\section*{The electron count behind the unipolar limit of a GaN drift layer}

I start from a drift layer of thickness $W$ with uniform net donor density $N$. At the breakdown voltage $V_B$ the field peaks at $E_c$ at the body junction and just reaches zero at the far end. The specific on-resistance is then written as
\begin{equation}
R_0=\frac{4V_B^2}{\mu\varepsilon E_c^3},
\label{eq:limit}
\end{equation}
with $\mu$ the electron mobility and $\varepsilon$ the permittivity. The assumption I examine is that every donor which supplies space charge in the blocking state also supplies a free electron in the conducting state. I call it full ionisation.

\subsection*{Where the assumption enters}

My conventions are these. The coordinate $z$ runs from the junction into the drift layer, $q>0$ is the elementary charge, and $E$ is the magnitude of the field. $V_B$ is the whole voltage across the depleted drift layer, built-in part included, and I neglect the share dropped in the body. $R$ is resistance times area for the drift layer alone, with uniform current through the full cross-section and a low on-state field.

\emph{Blocking state.} With all donors charged and no free electrons, Gauss's law gives
\begin{equation}
E(z)=E_c-\frac{qN}{\varepsilon}z,\qquad E(W)=0 .
\end{equation}
The area under this triangle is $V_B=E_cW/2$. Hence
\begin{equation}
W=\frac{2V_B}{E_c},\qquad N=\frac{\varepsilon E_c}{qW}=\frac{\varepsilon E_c^2}{2qV_B}.
\label{eq:design}
\end{equation}

\emph{Conducting state.} The layer is neutral and carries current by drift of an electron density $n$:
\begin{equation}
R=\frac{W}{q\mu n}.
\label{eq:on}
\end{equation}
Setting $n=N$ and inserting \eqref{eq:design} gives \eqref{eq:limit}. So the assumption enters at the join between the two states: \eqref{eq:design} fixes a density of donor charge, \eqref{eq:on} needs a density of electrons, and full ionisation equates them.

\subsection*{One occupation law for both states}

To drop the assumption I need the fraction $f$ of donors that hold an electron. I take one donor level at binding energy $\Delta$ below the conduction band, with spin degeneracy 2, and no acceptors for now. Capture at rate $cn$ per empty donor and emission at rate $e$ per filled donor give
\begin{equation}
\frac{df}{dt}=cn(1-f)-ef .
\label{eq:rate}
\end{equation}
In equilibrium, with the Fermi level at $\eta k_BT$ relative to the band edge, the donor statistics are $f/(1-f)=2e^{\eta+\Delta/k_BT}$. For a parabolic band of effective mass $m^*$ and Boltzmann statistics, $n=N_ce^{\eta}$ with
\begin{equation}
N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
The product $n(1-f)/f$ therefore does not depend on the Fermi level:
\begin{equation}
\frac{n(1-f)}{f}=n_1,\qquad n_1=\frac{N_c}{2}\,e^{-\Delta/k_BT}.
\label{eq:n1}
\end{equation}
Detailed balance in \eqref{eq:rate} then requires $e=cn_1$. If I keep this relation in any steady state, I get
\begin{equation}
f=\frac{n}{n+n_1}.
\label{eq:f}
\end{equation}

In the depleted layer $n=0$, so $f=0$ and every donor is charged, provided the blocking state lasts long compared with $1/e$. The design rules \eqref{eq:design} survive untouched. In the neutral layer $n$ is finite, so $f>0$ and some donors are neutral. The correction therefore acts on the resistance and leaves the blocking voltage alone.

\subsection*{The first correction}

Neutrality in the conducting state reads $n=N(1-f)$. With \eqref{eq:f} this becomes
\begin{equation}
n^2=n_1(N-n).
\end{equation}
I define $x=N/n_1$ and the resistance ratio $r=R/R_0=N/n$. Dividing by $n^2$ and rearranging,
\begin{equation}
r(r-1)=x,\qquad r=\frac{1+\sqrt{1+4x}}{2}=1+x-x^2+\dots
\label{eq:r}
\end{equation}
The first correction is a relative increase $x$. The quadratic also gives its error: since $x-(r-1)=(r-1)^2$, the first-order term overshoots the solved increase by the square of that increase.

With $N$ from \eqref{eq:design},
\begin{equation}
x=\frac{\varepsilon E_c^2}{2qV_Bn_1},
\label{eq:x}
\end{equation}
and the corrected limit is
\begin{equation}
R\simeq\frac{4V_B^2}{\mu\varepsilon E_c^3}+\frac{2V_B}{q\mu E_cn_1}.
\label{eq:corrected}
\end{equation}
The second term is $W/(q\mu n_1)$, the resistance of a layer of the same thickness with electron density $n_1$. It grows linearly with $V_B$, while the first term grows quadratically. At fixed $E_c$ and $n_1$ the relative correction thus falls as $1/V_B$: a lower-voltage layer needs a higher donor density, and a larger fraction of the donors is neutral in the on-state.

I cannot remove the extra term by adding donors at fixed $V_B$ and $E_c$, because \eqref{eq:design} has already fixed $N$.

\subsection*{Size in the 600 V trench transistor}

I set $V_B=$ 600 V and $T=$ 425 K, with current along the $c$ axis. The compiled static dielectric constant of GaN along $c$ is 10.4 at 300 K (Ioffe Institute), and I assume the same value at the operating temperature. The remaining parameters are assumed for the model: $E_c=$ 0.25 V/nm, $\mu=$ 500 cm$^2$/(V\,s) as the reduced mobility, $m^*=$ 0.2 electron masses, and $\Delta=$ 30 meV. The results below belong to this model.

From \eqref{eq:design} I get $W=$ 4.80 $\mu$m and $N=$ 2.99 × 10¹⁶ cm$^{-3}$. The uncorrected limit is $R_0=$ 0.200 m$\Omega$\,cm$^2$.

For the occupation I find $N_c=$ 3.78 × 10¹⁸ cm$^{-3}$ and $n_1=$ 8.34 × 10¹⁷ cm$^{-3}$. Therefore
\begin{itemize}
\item the first correction is $x=$ 3.59 \%;
\item the solved ratio \eqref{eq:r} gives an increase of 3.47 \%;
\item the added resistance in \eqref{eq:corrected} is 0.00718 m$\Omega$\,cm$^2$.
\end{itemize}
The mobility cancels from $x$. Its reduction scales both terms of \eqref{eq:corrected} by the same factor, so a poorer mobility makes the added resistance larger in absolute terms and leaves its share unchanged.

I used Boltzmann statistics for the band, so I repeat the neutrality calculation with the Fermi--Dirac integral $F_{1/2}$, normalised so that $F_{1/2}(\eta)\to e^\eta$ at large negative $\eta$:
\begin{equation}
N_cF_{1/2}(\eta)=\frac{N}{1+2e^{\eta+\Delta/k_BT}} .
\end{equation}
Its root gives an increase of 3.48 \%. The difference from the Boltzmann solution is less than one hundredth of the correction itself.

The binding energy is an assumed input and enters through an exponential, so I vary it while holding everything else fixed. The outer two values are assumed as well.
\begin{center}
\begin{tabular}{ccc}
$\Delta$ (meV) & first order $x$ (\%) & solved $r-1$ (\%)\\
\hline
15 & 2.38 & 2.33\\
30 & 3.59 & 3.47\\
60 & 8.14 & 7.57
\end{tabular}
\end{center}
The gap between the last two columns is the square of the last column, taken as a fraction, as \eqref{eq:r} requires.

The correction falls with increasing breakdown voltage for all three binding energies, and at $\Delta=$ 60 meV the first-order line separates visibly from the solved curve towards low $V_B$. The curves show the solved increase $r-1$, and for the deepest level also $x$, against $V_B$ on logarithmic axes. The temperature $T=$ 425 K, the peak field $E_c=$ 0.25 V/nm, $m^*$ and $\varepsilon$ are held fixed, while $N$ follows \eqref{eq:design}.

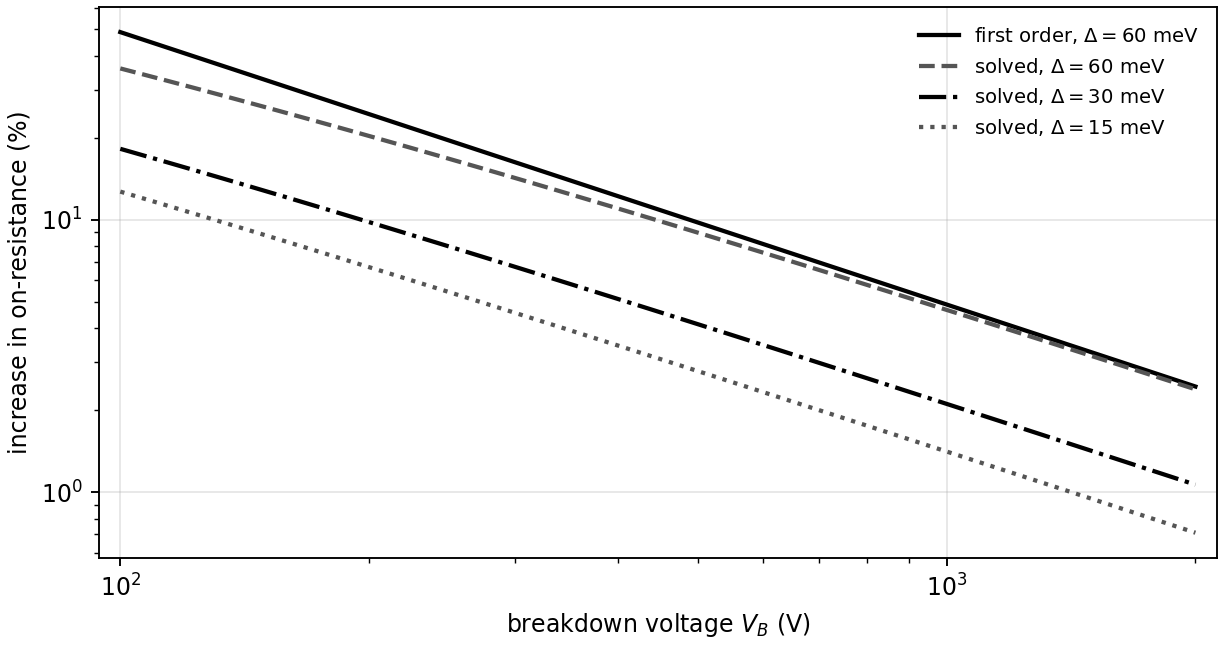

\subsection*{What heating does to the correction}

At fixed $N$ and $\Delta$, the temperature enters $x$ through $n_1$:
\begin{equation}
\frac{d\ln x}{d\ln T}=-\left(\frac32+\frac{\Delta}{k_BT}\right).
\end{equation}
Heating frees electrons, so the correction shrinks as the device warms. For the same layer at 300 K the solved increase is 7.89 \%, against 3.47 \% at 425 K.

This matters when I infer the mobility reduction from a resistance ratio. For one layer of fixed $N$ and $W$,
\begin{equation}
\frac{R(T)}{R(T_0)}=\frac{\mu(T_0)}{\mu(T)}\,\frac{r(T)}{r(T_0)} .
\end{equation}
I assume a mobility of 900 cm$^2$/(V\,s) at $T_0=$ 300 K. The mobility ratio $\mu(T_0)/\mu(T)$ is then 1.80, but the resistance ratio is 1.73. Reading the latter as a mobility ratio understates the mobility ratio by 4.10 \%.

\subsection*{If I design from the electron density instead}

Suppose I know the electron density at the operating temperature and mistake it for the donor density. I adjust the doping until $n$ equals the target $N$ of \eqref{eq:design}, and keep the thickness $W$. The neutrality condition gives the actual donor density as
\begin{equation}
N'=n+\frac{n^2}{n_1}=N(1+x).
\end{equation}
The resistance now equals $R_0$, and the penalty has moved to the blocking state. The steeper field profile reaches zero before the end of the layer, and the peak field hits $E_c$ at
\begin{equation}
V_B'=\frac{\varepsilon E_c^2}{2qN'}=\frac{V_B}{1+x}.
\end{equation}
In the model this is 579 V instead of 600 V.

Comparing this layer with \eqref{eq:limit} evaluated at $V_B'$, I find a resistance too high by $(1+x)^2$. One factor $1+x$ comes from neutral donors. The other comes from the part of the layer that stays undepleted at breakdown, and trimming the thickness to $W/(1+x)$ removes it.

\subsection*{Compensation enlarges the correction}

I now add deep acceptors of density $N_A$, each holding one electron in both states. The blocking charge is the net density $N=N_D-N_A$, with $N_D$ the total donor density, so \eqref{eq:design} keeps its form. In the conducting state the charged donors number $n+N_A$ and the neutral ones $N-n$ per volume. Equation \eqref{eq:n1} becomes
\begin{equation}
\frac{n(n+N_A)}{N-n}=n_1,
\end{equation}
and to first order in $1/n_1$
\begin{equation}
\frac{R}{R_0}\simeq1+\frac{N+N_A}{n_1}=1+\frac{N_D}{n_1}.
\end{equation}
The total donor density sets the correction, although the net density sets the blocking voltage. With an assumed $N_A=$ 10¹⁶ cm$^{-3}$ and the same net $N$, the first-order increase rises from 3.59 \% to 4.79 \%, and the solved increase is 4.63 \%. Two layers with equal $V_B$, $W$ and mobility can thus differ in on-resistance through their compensation.